# Refraction-shifted Bragg angles and missing low orders in RHEED

## Result and conventions

An electron beam of kinetic energy $E$ in vacuum strikes a flat crystal surface at the glancing angle $\theta$, measured from the surface in vacuum. The $z$ axis points into the crystal, which fills $z>0$. The mean potential energy of the electron is $-V_0$ inside and zero outside, with $V_0>0$. The laterally averaged potential repeats along $z$ with period $d$, the layer spacing. The electron rest mass is $m$, and the order $n$ is a positive integer.

The vacuum wave number $k$ and the refraction term $U_0$ are

$$k^2=\frac{E^2+2Emc^2}{\hbar^2c^2},\qquad U_0=\frac{2mV_0}{\hbar^2}\left(1+\frac{E}{mc^2}\right).$$

The specular Bragg angles satisfy

$$\boxed{\,k^2\sin^2\theta_n=\left(\frac{n\pi}{d}\right)^2-U_0\,}$$

The left side cannot be negative. Orders with

$$n<\nu,\qquad \nu=\frac{d\sqrt{U_0}}{\pi},$$

therefore have no external Bragg angle. If $n=\nu$, the angle is zero. The condition $\sin\theta_n\le1$ sets the upper limit $n\le d\sqrt{k^2+U_0}/\pi$.

## Numbers for a model (001) film

Take a model zinc-blende semiconductor with a (001) surface. If its cubic edge is $a$, the lattice translation $(a/2)(1,0,1)$ raises the crystal by $a/2$ and shifts it sideways. The lateral average does not change under the sideways shift, so it repeats with $d=a/2$.

The inner potential is assumed to be 14.5 eV and the layer spacing is assumed to be 2.8 Å. At a beam energy of 10 keV the formulas give $k=$ 51.5 Å⁻¹, $U_0=$ 3.88 Å⁻² and $\nu=$ 1.76. Order 1 is missing, and order 2 is the lowest with an external Bragg angle.

| Order $n$ | $(n\pi/d)^2-U_0$ (Å⁻²) | Angle for $V_0=0$ (degrees) | $\theta_n$ (degrees) |
|---|---|---|---|
| 1 | −2.62 | 1.25 | none |
| 2 | 1.16 | 2.50 | 1.20 |
| 3 | 7.45 | 3.75 | 3.04 |
| 4 | 16.3 | 5.00 | 4.49 |

The missing order matters when peaks are indexed. For two orders $n$ and $l$ at the same energy, subtraction removes $U_0$:

$$k^2(\sin^2\theta_n-\sin^2\theta_l)=(n^2-l^2)\frac{\pi^2}{d^2}.$$

The first two peaks of the model have orders 2 and 3, so $n^2-l^2=5$. Labelling them 1 and 2 would replace 5 by 3 and turn the spacing into $d\sqrt{3/5}=$ 2.17 Å.

## Route 1: refraction and the sum over layers

This route follows the electron through the surface and adds the waves returned by the layers.

**Step 1: wave number inside.** The kinetic energy inside is $E+V_0$. The relativistic energy–momentum relation gives the inner wave number $K$:

$$\hbar^2c^2K^2=(E+V_0)^2+2(E+V_0)mc^2.$$

Subtract the vacuum relation $\hbar^2c^2k^2=E^2+2Emc^2$:

$$K^2-k^2=\frac{2V_0(E+mc^2)+V_0^2}{\hbar^2c^2}.$$

The first term on the right equals $U_0$. The second is the fraction $V_0/[2(E+mc^2)]$ of the first, which is 1.39 × 10⁻⁵ in the model. Dropping it leaves $K^2=k^2+U_0$.

**Step 2: refraction.** The mean potential changes only along $z$, so the wave-vector component parallel to the surface is conserved. Its value is $k\cos\theta$. The normal component $q$ inside follows:

$$q^2=K^2-k^2\cos^2\theta=k^2\sin^2\theta+U_0.$$

Since $U_0>0$, the normal component is larger inside than outside.

**Step 3: phase of one layer.** Put equivalent reflecting planes at the depths $z_j=jd$, with $j=0,1,\dots,N-1$ and $N\ge2$. The incoming wave reaches plane $j$ with the phase factor $e^{iqjd}$. The wave reflected there travels upward as $e^{-iq(z-jd)}$. The product is

$$e^{iqjd}\,e^{-iq(z-jd)}=e^{2iqjd}\,e^{-iqz}.$$

Plane $j$ thus contributes the phase $2qjd$ to the specular wave.

**Step 4: sum.** Let $a_j>0$ be the weight of plane $j$, which may decrease with depth. Apart from a factor common to all planes, the reflected amplitude is

$$S=\sum_{j=0}^{N-1}a_j e^{2iqjd},\qquad |S|\le\sum_{j=0}^{N-1}a_j.$$

The bound is the triangle inequality. It is reached when all terms have the same phase, and neighbouring terms agree in phase only if $2qd$ is a multiple of $2\pi$. For equal weights $a_j=1$ the geometric sum gives

$$|S|^2=\frac{\sin^2(Nqd)}{\sin^2(qd)},$$

which tends to $N^2$ at these points.

The Bragg condition is therefore $q=n\pi/d$. The value $n=0$ drops out because $q\ge\sqrt{U_0}>0$. Inserting $q^2$ from Step 2 gives

$$k^2\sin^2\theta_n+U_0=\left(\frac{n\pi}{d}\right)^2,$$

which is the result. Here the Bragg angle is defined by the maximum of the layer sum at fixed weights. The angular dependence of the common factor is not part of this definition.

A missing order also has a direct reading. Even at $\theta=0$ the inner normal component is $\sqrt{U_0}$. An order that requires a smaller component cannot be reached from vacuum.

The inner normal component for an inner potential of 14.5 eV is compared with that for $V_0=0$, plotted as $qd/\pi$ against the glancing angle at a beam energy of 10 keV and a layer spacing of 2.8 Å. A Bragg angle lies where a curve reaches a positive integer. The curve with the inner potential starts at $\nu=$ 1.76, already above 1, so it misses order 1, and it reaches order 2 at 1.20 degrees instead of 2.50 degrees.

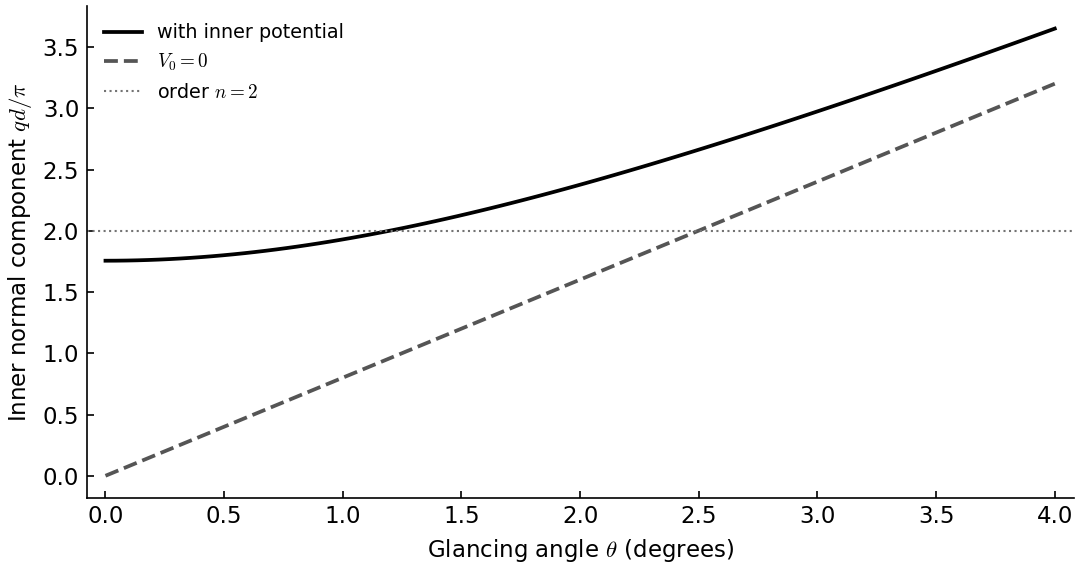

## Route 2: a gap in the wave equation

This route uses neither a refracted ray nor a sum over layers. It finds the angles at which the crystal admits no propagating wave.

**Step 1: equation along the normal.** Write the potential energy as $-V(z)$. The stationary Klein–Gordon equation, which leaves out spin, is

$$-\hbar^2c^2\nabla^2\psi+m^2c^4\psi=\left[E+mc^2+V(z)\right]^2\psi.$$

Expand the square and drop $V^2$. With $\psi=e^{i\mathbf k_\parallel\cdot\mathbf r}\varphi(z)$, $|\mathbf k_\parallel|=k\cos\theta$ and $\kappa=k\sin\theta$, this becomes

$$\varphi''+\left[\kappa^2+U(z)\right]\varphi=0,\qquad U(z)=\frac{2mV(z)}{\hbar^2}\left(1+\frac{E}{mc^2}\right).$$

In vacuum $U=0$. In the crystal

$$U(z)=U_0+\sum_{l\ne0}U_l e^{2\pi ilz/d},\qquad U_{-l}=U_l^*,$$

where the last relation holds because $U$ is real.

**Step 2: two coupled waves.** Set $g=n\pi/d$ and $w=\kappa^2+U_0-g^2$. The component $U_n$ couples the waves with wave numbers $g$ and $-g$, which have equal squares. Take

$$\varphi=A e^{i(g+\delta)z}+B e^{i(-g+\delta)z}.$$

Let the modulation be weak, $|U_n|\ll(\pi/d)^2$, and consider the neighbourhood of the Bragg condition, $|w|\ll(\pi/d)^2$ and $|\delta|\ll\pi/d$. Other waves then enter with amplitudes of first order in the modulation and act back on $A$ and $B$ in second order. To first order they can be left out. Matching the two exponentials gives

$$(w-\delta^2-2g\delta)A+U_nB=0,$$
$$U_n^*A+(w-\delta^2+2g\delta)B=0.$$

A nonzero solution requires

$$(w-\delta^2)^2-4g^2\delta^2=|U_n|^2.$$

**Step 3: where the wave decays.** With $s=\delta^2$ the condition becomes

$$s^2-2(w+2g^2)s+w^2-|U_n|^2=0.$$

One quarter of its discriminant is $4g^2(w+g^2)+|U_n|^2$. This is positive because $w+g^2=\kappa^2+U_0>0$, so both roots are real. The larger root exceeds half their sum, $w+2g^2$, and hence $g^2$. It would require $|\delta|>g\ge\pi/d$, which contradicts $|\delta|\ll\pi/d$, so it is not a solution of the wave equation in this approximation and is discarded. The smaller root $s$ is the product $w^2-|U_n|^2$ divided by the larger root. It satisfies $|s|\le|w^2-|U_n|^2|/g^2$, in accord with $|\delta|\ll\pi/d$. For $|w|\ne|U_n|$, the two values $\delta=\pm\sqrt{s}$ are distinct and supply the two independent solutions of the second-order equation for $\varphi$.

- If $|w|>|U_n|$, the smaller root is positive, $\delta$ is real and the waves propagate.
- If $|w|<|U_n|$, the smaller root is negative, $s=-\eta^2$ with $\eta>0$. Neither solution propagates. The value $\delta=-i\eta$ gives a wave that grows without bound into the crystal and is excluded. The value $\delta=i\eta$ gives the wave that decays into the crystal.

**Step 4: the decaying wave means total reflection.** For $\delta=i\eta$ the first amplitude equation and the determinant condition give

$$|w+\eta^2-2ig\eta|^2|A|^2=|U_n|^2|B|^2,$$
$$(w+\eta^2)^2+4g^2\eta^2=|U_n|^2.$$

Hence $|A|=|B|$. Direct substitution gives the flux inside, up to a constant factor:

$$\operatorname{Im}(\varphi^*\varphi')=g\left(|A|^2-|B|^2\right)e^{-2\eta z}=0.$$

In vacuum $\varphi=e^{i\kappa z}+\rho e^{-i\kappa z}$, with flux $\kappa(1-|\rho|^2)$. Continuity of $\varphi$ and $\varphi'$ at $z=0$ makes the two fluxes equal. For $\kappa>0$ it follows that $|\rho|=1$.

**Step 5: position of the peak.** Total reflection fills the interval

$$\left|\kappa^2+U_0-\left(\frac{n\pi}{d}\right)^2\right|<|U_n|.$$

Its centre on the $\kappa^2$ scale is $\kappa^2=(n\pi/d)^2-U_0$, which is the result. As $|U_n|\to0$ the interval contracts to this point.

For the model film, assume a modulation of 1 eV in each of the orders 1 and 2, meaning that $|U_n|$ is obtained by putting this energy in place of $V_0$ in the formula for $U_0$. Order 2 then reflects totally between 1.05 and 1.33 degrees. The interval of order 1 lies entirely at $\kappa^2<0$, so no external angle reaches it.

In general, a missing order has its centre at $\kappa^2<0$. If also $(n\pi/d)^2+|U_n|>U_0$, the upper part of its interval still extends to external angles. The missing-order rule concerns the centre.

## What each route assumes

**Both routes** take a flat, abrupt surface and a laterally uniform potential, so the parallel wave vector is conserved and the specular beam is the one treated. Both leave out spin and drop the square of the potential against its product with $2(E+mc^2)$.

**Route 1** further assumes:

- the reflected wave is the sum of partial waves, each reflected once, by one of a set of equivalent planes;
- the planes reflect with the same phase, and their weights are positive;
- between the planes the wave feels the mean potential alone;
- the Bragg angle is the maximum of the layer sum at fixed weights.

The weights may fall with depth, so this route allows attenuation of that form. It gives no interval of total reflection.

**Route 2** further assumes:

- the potential is real, so there is no absorption;
- the crystal is periodic throughout the half-space $z>0$;
- the modulation is weak, and near the Bragg condition two waves are kept to first order in it;
- $U_n\ne0$ for the order considered;
- the Bragg angle is the centre of the gap on the $\kappa^2$ scale.

This route includes repeated scattering between the two waves and gives the width of the peak as well as its position. The two definitions of the Bragg angle lead to the same equation.